**Steady temperature of an opaque wafer between heater and cold shroud**

A wafer in a vacuum chamber receives heat from a heater behind it and radiates to a cold shroud in front of it. The problems below derive its steady temperature from the surface emissivities and then apply the result to a doped silicon wafer facing a graphite heater.

**Premises and conventions**

- Heater, wafer and shroud are parallel and so wide that all radiation leaving one face reaches the face opposite. Edge losses are set to zero.
- The heater and both wafer faces are opaque, diffuse and gray. A face of emissivity ε therefore absorbs the fraction ε of the incident radiation and reflects 1 − ε.
- The shroud is black.
- Radiation is the sole heat exchange between the bodies. Heat carried by the molecular beams and by the wafer holder is set to zero.
- Th, Tw and Tc are the absolute temperatures of heater, wafer and shroud, with Th > Tc. The emissivities of heater, wafer back and wafer front are εh, εb and εf, each above 0 and at most 1. σ is the Stefan–Boltzmann constant.
- Heat fluxes are per unit area and count as positive from heater to shroud.

**Problem 1. Heat flux from heater to wafer back**

Find the net flux between the heater and the wafer back, including all reflections between them.

**Solution.** Let Jh and Jb be the total fluxes leaving the heater and the wafer back. Each is the sum of emitted and reflected radiation:

Jh = εh σTh⁴ + (1 − εh) Jb
Jb = εb σTw⁴ + (1 − εb) Jh

Inserting each equation into the other gives, with D = 1 − (1 − εh)(1 − εb) = εh + εb − εh εb,

Jh = [εh σTh⁴ + (1 − εh) εb σTw⁴] / D
Jb = [εb σTw⁴ + (1 − εb) εh σTh⁴] / D

The net flux is the difference:

q = Jh − Jb = εh εb σ(Th⁴ − Tw⁴) / D

Dividing numerator and denominator by εh εb yields

q = E σ(Th⁴ − Tw⁴), with 1/E = 1/εh + 1/εb − 1.

Counting reflections gives the same E. Of the heater's black-body flux σTh⁴, the part εh is emitted and the part εh εb is absorbed by the wafer at the first encounter. Each further round trip multiplies the absorbed part by (1 − εb)(1 − εh). The geometric series sums to εh εb / D = E.

**Problem 2. Heat flux from wafer front to shroud**

Find the net flux that the wafer front loses to the black shroud.

**Solution.** The pair of surfaces is again parallel, so the formula of Problem 1 applies with emissivities εf and 1. The exchange factor becomes

1 / (1/εf + 1/1 − 1) = εf,

and the loss is

q = εf σ(Tw⁴ − Tc⁴).

The factor reduces to εf because the shroud reflects nothing back. For a gray shroud of emissivity εc, the same step puts 1/(1/εf + 1/εc − 1) in the place of εf.

**Problem 3. The steady temperature**

Treat the wafer as having one temperature Tw throughout. Find its steady value and show that the wafer approaches it from either side.

**Solution.** The net heat gained per unit area is

N(Tw) = E σ(Th⁴ − Tw⁴) − εf σ(Tw⁴ − Tc⁴).

In the steady state N = 0. Collecting the terms in Tw⁴ gives

**Tw⁴ = (E Th⁴ + εf Tc⁴) / (E + εf).**

The fourth power of the wafer temperature is thus a weighted mean of the fourth powers of the heater and shroud temperatures. The weights are the exchange factors of the two sides.

N falls strictly as Tw rises. A wafer below the steady temperature has N > 0 and warms; one above it has N < 0 and cools. With fixed heater and shroud temperatures, the wafer therefore approaches the steady value from both sides.

**Problem 4. Equal wafer faces and a cold shroud**

Let εb = εf = ε and let Tc tend to zero. Find Tw/Th for a gray heater and for a black one.

**Solution.** With Tc = 0, the result of Problem 3 becomes

(Tw/Th)⁴ = E/(E + ε) = 1/(1 + ε/E).

From the definition of E, ε/E = ε/εh + 1 − ε. Hence

Tw/Th = [2 + ε(1/εh − 1)]^(−1/4).

For a black heater, εh = 1 and the bracket equals 2:

Tw = Th / 2^(1/4) = 0.8409 Th.

The wafer emissivity cancels because it scales gain and loss alike. For εh < 1 the bracket exceeds 2, so the wafer is colder than this limit, and its temperature depends on ε.

**Problem 5. Temperature difference across the wafer**

A wafer of thickness d and constant thermal conductivity k has a back temperature Tb and a front temperature Tf. Bound their difference, and show where Tw from Problem 3 lies between them.

**Solution.** In the steady state one flux q′ crosses all three stages:

q′ = E σ(Th⁴ − Tb⁴) = k(Tb − Tf)/d = εf σ(Tf⁴ − Tc⁴).

If q′ were zero or negative, the three expressions would require Tb ≥ Th, Tf ≥ Tb and Tc ≥ Tf. Together they give Tc ≥ Th, which contradicts Th > Tc. So q′ > 0 and Tb > Tf.

Equating the first and last expressions gives

E Tb⁴ + εf Tf⁴ = E Th⁴ + εf Tc⁴ = (E + εf) Tw⁴.

Thus Tw⁴ is a weighted mean of Tb⁴ and Tf⁴, and Tf < Tw < Tb.

Since Tb > Tw, the flux q′ is smaller than q = E σ(Th⁴ − Tw⁴), the flux of the isothermal wafer. Therefore

Tb − Tf < q d/k.

Both face temperatures lie within q d/k of Tw.

**Problem 6. Doped silicon wafer facing a graphite heater**

The graphite heater is at 1100 K and the shroud at 80 K. The doped silicon wafer is modelled as opaque, with assumed emissivities εb = 0.7 and εf = 0.7. The heater has an assumed emissivity εh = 0.8. The wafer is 0.5 mm thick and has an assumed conductivity of 30 W/(m K) at its working temperature.

(a) Find the wafer temperature and compare it with the black-heater limit.
(b) Bound the temperature difference between the faces.
(c) A deposited film raises the front emissivity to an assumed 0.8. Find the new wafer temperature, and the heater temperature that restores the old one.

**Solution.**

(a) The exchange factor on the heater side is

E = 1/(1/0.8 + 1/0.7 − 1) = 0.5957.

Problem 3 then gives

**Tw = 905.8 K.**

The black-heater limit of Problem 4 is 925.0 K. The model wafer is 19.2 K colder. Setting Tc to zero in the model would lower Tw by 0.0074 K, so the difference from the limit comes from the heater's reflectivity.

(b) The flux through the isothermal wafer is

q = εf σ(Tw⁴ − Tc⁴) = 2.67 W/cm².

By Problem 5, the faces differ by less than q d/k = 0.45 K. The calculated Tw therefore represents both faces to within this amount in the model.

(c) The film changes εf but leaves E as it was, since E contains the heater and the wafer back alone. The formula of Problem 3 with the new εf gives

Tw = 889.1 K,

a fall of 16.7 K at fixed heater temperature.

To restore the old Tw, solve the balance for the heater temperature:

Th⁴ = Tw⁴ + (εf/E)(Tw⁴ − Tc⁴).

With the old Tw and the new εf, this gives Th = 1120.6 K. The heater must be raised by 20.6 K to keep the wafer temperature unchanged. A controller that holds the heater temperature constant lets the wafer cool as this film forms.

The wafer temperature Tw is plotted against the front emissivity εf, with the heater at 1100 K, the shroud at 80 K and εh = 0.8; the back emissivity is either held at εb = 0.7 or kept equal to εf. With the back held fixed, Tw falls steeply as εf rises, and it lies above the black-heater limit of Problem 4 when εf is small. When both faces change together, Tw falls only slightly and stays below that limit.

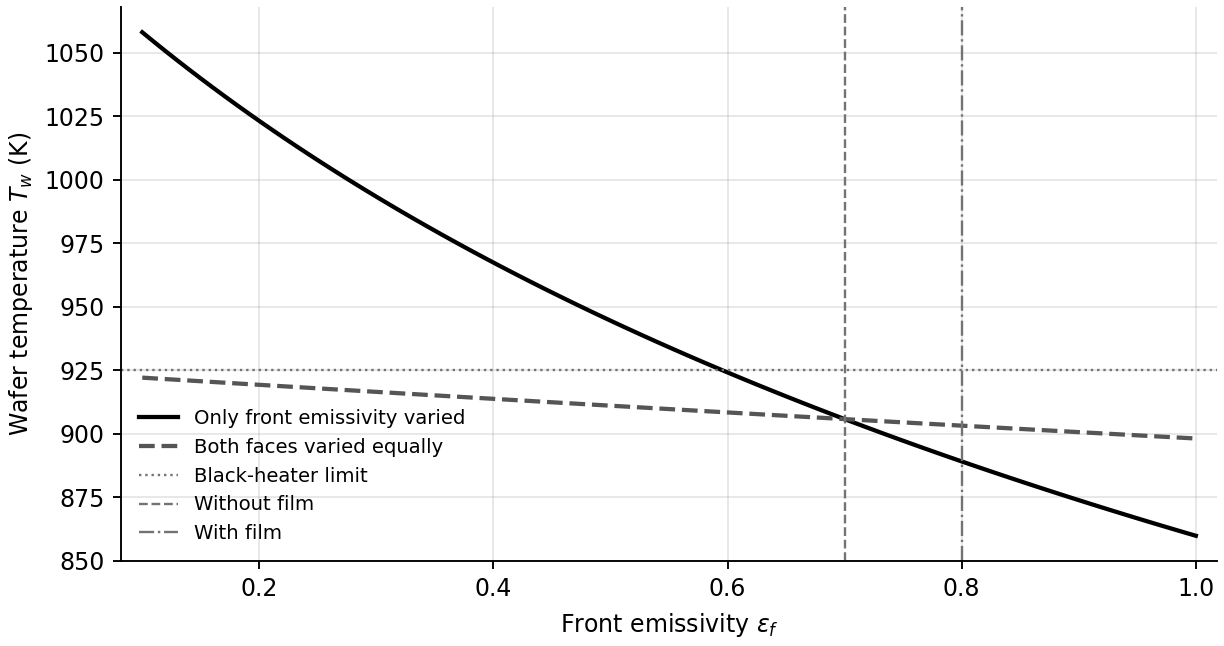

These temperatures are results of the model with its assumed emissivities and conductivity.